Radial failure law for isotropic overlay

Conventions. A contact and the landing pad beneath it are discs of fixed radii in the wafer plane. The placement error e = (x, y) is the displacement of the contact centre from the centre of its own pad. Its length is r = √(x² + y²), and its direction θ is counted from the x axis. Angle brackets denote a mean over the distribution of errors. An error is called isotropic Gaussian with deviation s when x and y are independent Gaussian variables with mean zero and the same standard deviation s > 0. The deviation s thus refers to one axis.

Problem 1. From edge placement to a radial margin

A contact of radius a lands on a pad of radius b > a.
(a) Find the edge placement error in the direction n = (cos φ, sin φ), defined as the change in the farthest extent of the contact along n.
(b) Find the condition under which the contact is enclosed by the pad.

Solution.
(a) With the origin at the pad centre, the points of the contact are e + h, where h is any vector with |h| ≤ a. Their largest projection on n is e·n + a, compared with a for a centred contact. The edge placement error is therefore

E(φ) = x cos φ + y sin φ = r cos(φ − θ).

Its largest value over all directions is r, reached at φ = θ.

(b) The triangle inequality gives |e + h| ≤ r + a, with equality when h has length a and points along e. The contact is therefore enclosed if and only if r + a ≤ b, that is

r ≤ R, with R = b − a.   (1)

The length R is the radial margin. The errors that pass fill a disc of radius R in the (x, y) plane, and a contact fails when r > R.

Problem 2. Length and direction of the error

Let e be isotropic Gaussian with deviation s.
(a) Find the joint density of r and θ, and the density of r alone.
(b) Find the most probable length, the mean length and the root-mean-square length.

Solution.
(a) Because x and y are independent, their joint density is the product of two Gaussian densities. Because the means vanish and the deviations are equal, the exponents combine into a function of r:

f(x, y) = [1/(2πs²)] exp[−(x² + y²)/(2s²)].   (2)

For x = r cos θ and y = r sin θ the Jacobian is r cos²θ + r sin²θ = r, so dx dy = r dr dθ. The probability of an element of the plane becomes

f dx dy = [dθ/(2π)] · (r/s²) exp[−r²/(2s²)] dr.

This is a function of θ times a function of r, so direction and length are independent. The direction is uniform between 0 and 2π. Integration over θ leaves the Rayleigh density

w(r) = (r/s²) exp[−r²/(2s²)], for r ≥ 0.   (3)

(b) The derivative of (3) is (1/s²)(1 − r²/s²) exp[−r²/(2s²)]. It changes from positive to negative at r = s, which is the most probable length. Although f is largest at the origin, w vanishes there, because the area 2πr dr of a ring shrinks to zero.

Since w is the derivative of −exp[−r²/(2s²)], integration by parts gives

⟨r⟩ = ∫₀^∞ r w(r) dr = ∫₀^∞ exp[−r²/(2s²)] dr = s√(π/2) = 1.25 s.

The mean square is ⟨r²⟩ = ⟨x²⟩ + ⟨y²⟩ = 2s², so the root-mean-square length is

r_rms = √2 s.   (4)

Problem 3. The radial failure law

(a) For the error of Problem 2, find the probability P(R) that r exceeds a margin R ≥ 0.
(b) Find the margin that gives a prescribed failure probability q, with 0 < q < 1.
(c) Find how P responds to changes of R and of s.

Solution.
(a) Integrate (3) from R to infinity. The substitution t = r²/(2s²) has dt = r dr/s², so w dr = exp(−t) dt, and the lower limit becomes R²/(2s²). The integral of exp(−t) from this limit to infinity is

P(R) = exp[−R²/(2s²)].   (5)

This is the radial failure law. Its premises are a fixed circular margin and two error components that are independent, centred, Gaussian and of equal deviation. Setting R = 0 gives P = 1, which confirms the normalisation of (3). By (4), the same law reads P = exp(−R²/r_rms²) in terms of the root-mean-square length of the vector.

(b) The logarithm of (5) is ln q = −R²/(2s²), so

R = s√[2 ln(1/q)].   (6)

For q = 1/2 this gives the median length, s√(2 ln 2) = 1.18 s.

(c) Replacing R by λR multiplies the exponent by λ², so P(λR) = P(R)^(λ²). Doubling the margin, or halving the deviation, raises the failure probability to the fourth power. For small changes, differentiation of ln P gives

∂ ln P/∂ ln s = R²/s² and ∂ ln P/∂ ln R = −R²/s².

To first order, a relative increase of s thus produces a relative increase of P that is R²/s² times as large.

Problem 4. Radial margin against limits on the axes

Put k = R/s > 0.
(a) Find the probability P₁ that |x| > R, and the probability P₂ that at least one of |x| and |y| exceeds R. Order P₁, P₂ and P.
(b) Show that P/P₁ grows without bound as k increases.
(c) Evaluate the three probabilities for k = 2 to 6. Find the radial margin that fails as often as a limit of 3s on one axis.

Solution.
(a) The two Gaussian tails of x together give

P₁ = √(2/π) ∫ₖ^∞ exp(−z²/2) dz = erfc(k/√2),   (7)

where z = x/s and erfc is the complementary error function. By independence, both components stay within their limits with probability (1 − P₁)², so P₂ = P₁(2 − P₁).

The three tests accept a strip, a square and a disc in the (x, y) plane. The disc lies inside the square, and the square lies inside the strip. The density (2) is positive everywhere, so each smaller region has the larger failure probability:

P₁ < P₂ < P.

An error in a corner of the square passes the tests on both axes and still carries the contact over the edge of its pad.

(b) In the integral (7), z/k > 1 beyond the lower limit. Inserting this factor increases the integral and makes it elementary:

P₁ < √(2/π) ∫ₖ^∞ (z/k) exp(−z²/2) dz = √(2/π) exp(−k²/2)/k.

Hence P/P₁ > k√(π/2), which grows without bound.

(c) Equations (5) and (7) give:

k = 2:  P₁ = 0.0455,  P₂ = 0.0889,  P = 0.135
k = 3:  P₁ = 0.00270,  P₂ = 0.00539,  P = 0.0111
k = 4:  P₁ = 6.33 × 10⁻⁵,  P₂ = 1.27 × 10⁻⁴,  P = 3.35 × 10⁻⁴
k = 5:  P₁ = 5.73 × 10⁻⁷,  P₂ = 1.15 × 10⁻⁶,  P = 3.73 × 10⁻⁶
k = 6:  P₁ = 1.97 × 10⁻⁹,  P₂ = 3.95 × 10⁻⁹,  P = 1.52 × 10⁻⁸

At k = 3 the radial test fails 4.11 times as often as the test on one axis. Inserting q = 0.00270 into (6) shows that the radial margin with the same failure probability is 3.44 s.

Problem 5. Several sources of error

(a) Let e = D + u − v. Here D is the overlay shift of the contact layer against the pad layer, u is the local displacement of the contact, and v is the local displacement of the pad. The three vectors are mutually independent and isotropic Gaussian, with deviations s_D, s_u and s_v. Show that (5) applies, and find s.
(b) Now let x and y be independent Gaussian variables whose means form a vector m of length d ≤ R, and whose deviations s_x and s_y are both at most s. Find an upper bound on the failure probability.

Solution.
(a) The Fourier transform of (2), which is the characteristic function of the error, is ⟨exp(iκ·e)⟩ = exp(−s²|κ|²/2). It is even in the wave vector κ, so −v has the same distribution as v. The characteristic function of a sum of independent vectors is the product of their characteristic functions, here exp[−(s_D² + s_u² + s_v²)|κ|²/2]. A characteristic function determines its distribution, so e is isotropic Gaussian, and (5) holds with

s² = s_D² + s_u² + s_v².   (8)

(b) Write e = m + (s_x ξ, s_y η), where (ξ, η) is isotropic Gaussian with deviation 1 and has length ρ. The vector (s_x ξ, s_y η) has length at most sρ, so r ≤ d + sρ by the triangle inequality. A failure, r > R, therefore implies ρ > (R − d)/s. Applying (5) to ρ gives

Prob(r > R) ≤ exp[−(R − d)²/(2s²)].   (9)

In this bound a fixed offset is subtracted linearly from the margin, while by (8) the independent random contributions add in quadrature.

Problem 6. The margin in a hexagonal array

The pad centres, seen from the pad under consideration, lie at L = p(i + j/2, √3 j/2), where p is the pitch and i and j are integers. A contact passes if it is enclosed by its own pad and keeps a gap of at least g > 0 to every other pad. Take p > g + 2a.
(a) Find the largest pad radius for which enclosure guarantees the gap, and the corresponding margin.
(b) Find the probability that the contact fails when its error is isotropic Gaussian.

Solution.
(a) The squared distance of another pad is |L|² = p²(i² + ij + j²). The bracket is an integer, and it is positive unless i = j = 0, because it equals (i + j/2)² + 3j²/4. It takes the value 1 for the six pairs (±1, 0), (0, ±1), (1, −1) and (−1, 1). The nearest pads thus lie at the distance p.

The gap between the displaced contact and the pad at L is |L − e| − a − b. For an enclosed contact, r ≤ b − a, and therefore

|L − e| − a − b ≥ p − r − a − b ≥ p − 2b.

Both inequalities become equalities when e has length R and points at a nearest pad. Enclosure therefore guarantees the gap if and only if p − 2b ≥ g. The largest such pad and its margin are

b = (p − g)/2 and R = (p − g)/2 − a.   (10)

(b) With this pad, a contact that comes too close to a neighbour has already crossed the edge of its own pad. The six events of a violated gap are contained in the event r > R and add nothing to its probability. The passing errors fill the disc (1), and the failure probability is (5) with R from (10).

Problem 7. Many contacts

An array has N contacts on the regular lattice of pads of Problem 6, so that v = 0. All contacts share one overlay shift D, and each has its own local displacement u, independent of D and of the others. Each contact fails with the probability q = P(R), where s² = s_D² + s_u².
(a) Find the mean number M of failed contacts.
(b) Bound the probability F that at least one contact fails.
(c) Find the condition for M ≤ M₀, where the budget M₀ lies between 0 and N.

Solution.
(a) Assign to each contact a variable that is 1 if it fails and 0 otherwise. Each has the mean q. The mean of a sum is the sum of the means, with or without independence, so

M = Nq = N exp[−R²/(2s²)].   (11)

(b) The failure of one chosen contact is enough to spoil the array, so F ≥ q. For the upper bound, let Q(D) be the failure probability of a contact at a fixed shift D; its mean over D is q. At fixed D the contacts fail independently, so

1 − F = ⟨[1 − Q(D)]^N⟩.

The Nth power is convex between 0 and 1, and Jensen's inequality gives 1 − F ≥ (1 − q)^N. Bernoulli's inequality gives (1 − q)^N ≥ 1 − Nq. Together,

q ≤ F ≤ 1 − (1 − q)^N ≤ M.   (12)

Without local displacements all contacts fail together, and F = q. Without a shared shift they fail independently, and F = 1 − (1 − q)^N.

(c) By (11), the budget requires q ≤ M₀/N. Equation (6) turns this into

R ≥ k₀s, with k₀ = √[2 ln(N/M₀)].   (13)

By (12), this condition also guarantees F ≤ M₀. Doubling N at a fixed budget raises k₀² by 2 ln 2.

Problem 8. A hexagonal array of DRAM capacitor contacts

A model DRAM array has N = 10⁹ capacitor contacts and obeys the premises of Problems 6 and 7. Its assumed parameters are the pitch p = 48 nm, the contact radius a = 11 nm, the required gap g = 10 nm, the overlay deviation s_D = 0.9 nm and the local deviation s_u = 0.75 nm. The pads are sized by (10). The budget is a mean of M₀ = 0.01 failed contacts per array.
(a) Find the margin, the failure probability of one contact and the mean number of failures. Bound F.
(b) Compare the verdict on the budget with that of a test on one axis.
(c) Find the largest overlay deviation that meets the budget at this pitch, and the smallest pitch that meets it at the original overlay deviation.
(d) The overlay deviation is lowered to an assumed 0.7 nm at the original pitch. Find a fixed offset up to which the budget is guaranteed.

Solution.
(a) Equation (10) gives the pad radius b = 19 nm and the margin R = 8 nm. Equation (8) with s_v = 0 gives s = 1.17 nm, so k = R/s = 6.83. The radial failure law and (11) give

q = exp(−23.32) = 7.49 × 10⁻¹¹,
M = Nq = 0.0749.

By (12), the probability that the array contains a failed contact lies between 7.49 × 10⁻¹¹ and 0.0721.

(b) The mean number of failures is 7.5 times the budget, so the model array does not meet it. Counting the contacts with |x| > R by (7) would give NP₁ = 0.00857, which is below the budget. The test on one axis would thus accept the array while undercounting its failed contacts by a factor of 8.73.

(c) Equation (13) requires k₀ = 7.12. At the given pitch the total deviation may be at most R/k₀ = 1.12 nm. With the local deviation unchanged, (8) gives

s_D ≤ √(R²/k₀² − s_u²) = 0.837 nm.

A reduction of the total deviation by 4.1 % thus lowers M by the factor 7.5.

The mean number of failures M rises steeply with the overlay deviation, and the count NP₁ on one axis stays below it throughout; both are plotted for N = 10⁹, R = 8 nm and s_u = 0.75 nm. The radial curve crosses the budget at s_D = 0.837 nm. At the model value s_D = 0.9 nm the budget lies between the two curves, which is why the two tests give opposite verdicts.

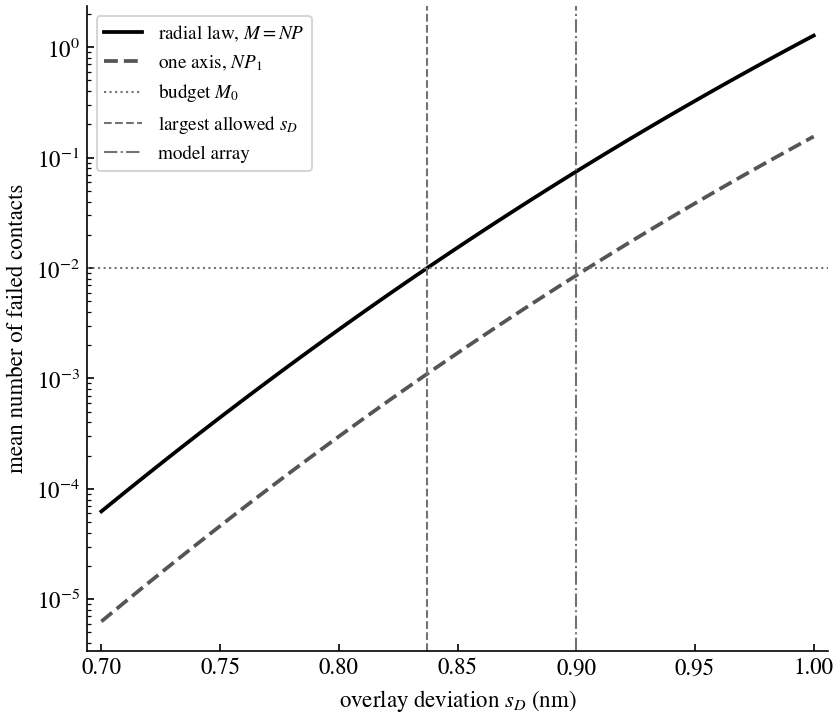

If instead the deviations are kept, and the pads are resized with the pitch according to (10), the condition R ≥ k₀s becomes

p ≥ g + 2a + 2k₀s = 48.68 nm.

The area per contact is √3 p²/2, so this pitch enlarges the array by 2.8 %.

(d) The total deviation is now s′ = 1.03 nm, and without an offset (11) gives M = 6.25 × 10⁻⁵. With a fixed offset of length d ≤ R, the bound (9) applies to each contact, so

M ≤ N exp[−(R − d)²/(2s′²)].

The right side is at most M₀ when R − d ≥ k₀s′. The model array therefore meets its budget for a fixed offset in any direction up to

d = R − k₀s′ = 0.698 nm.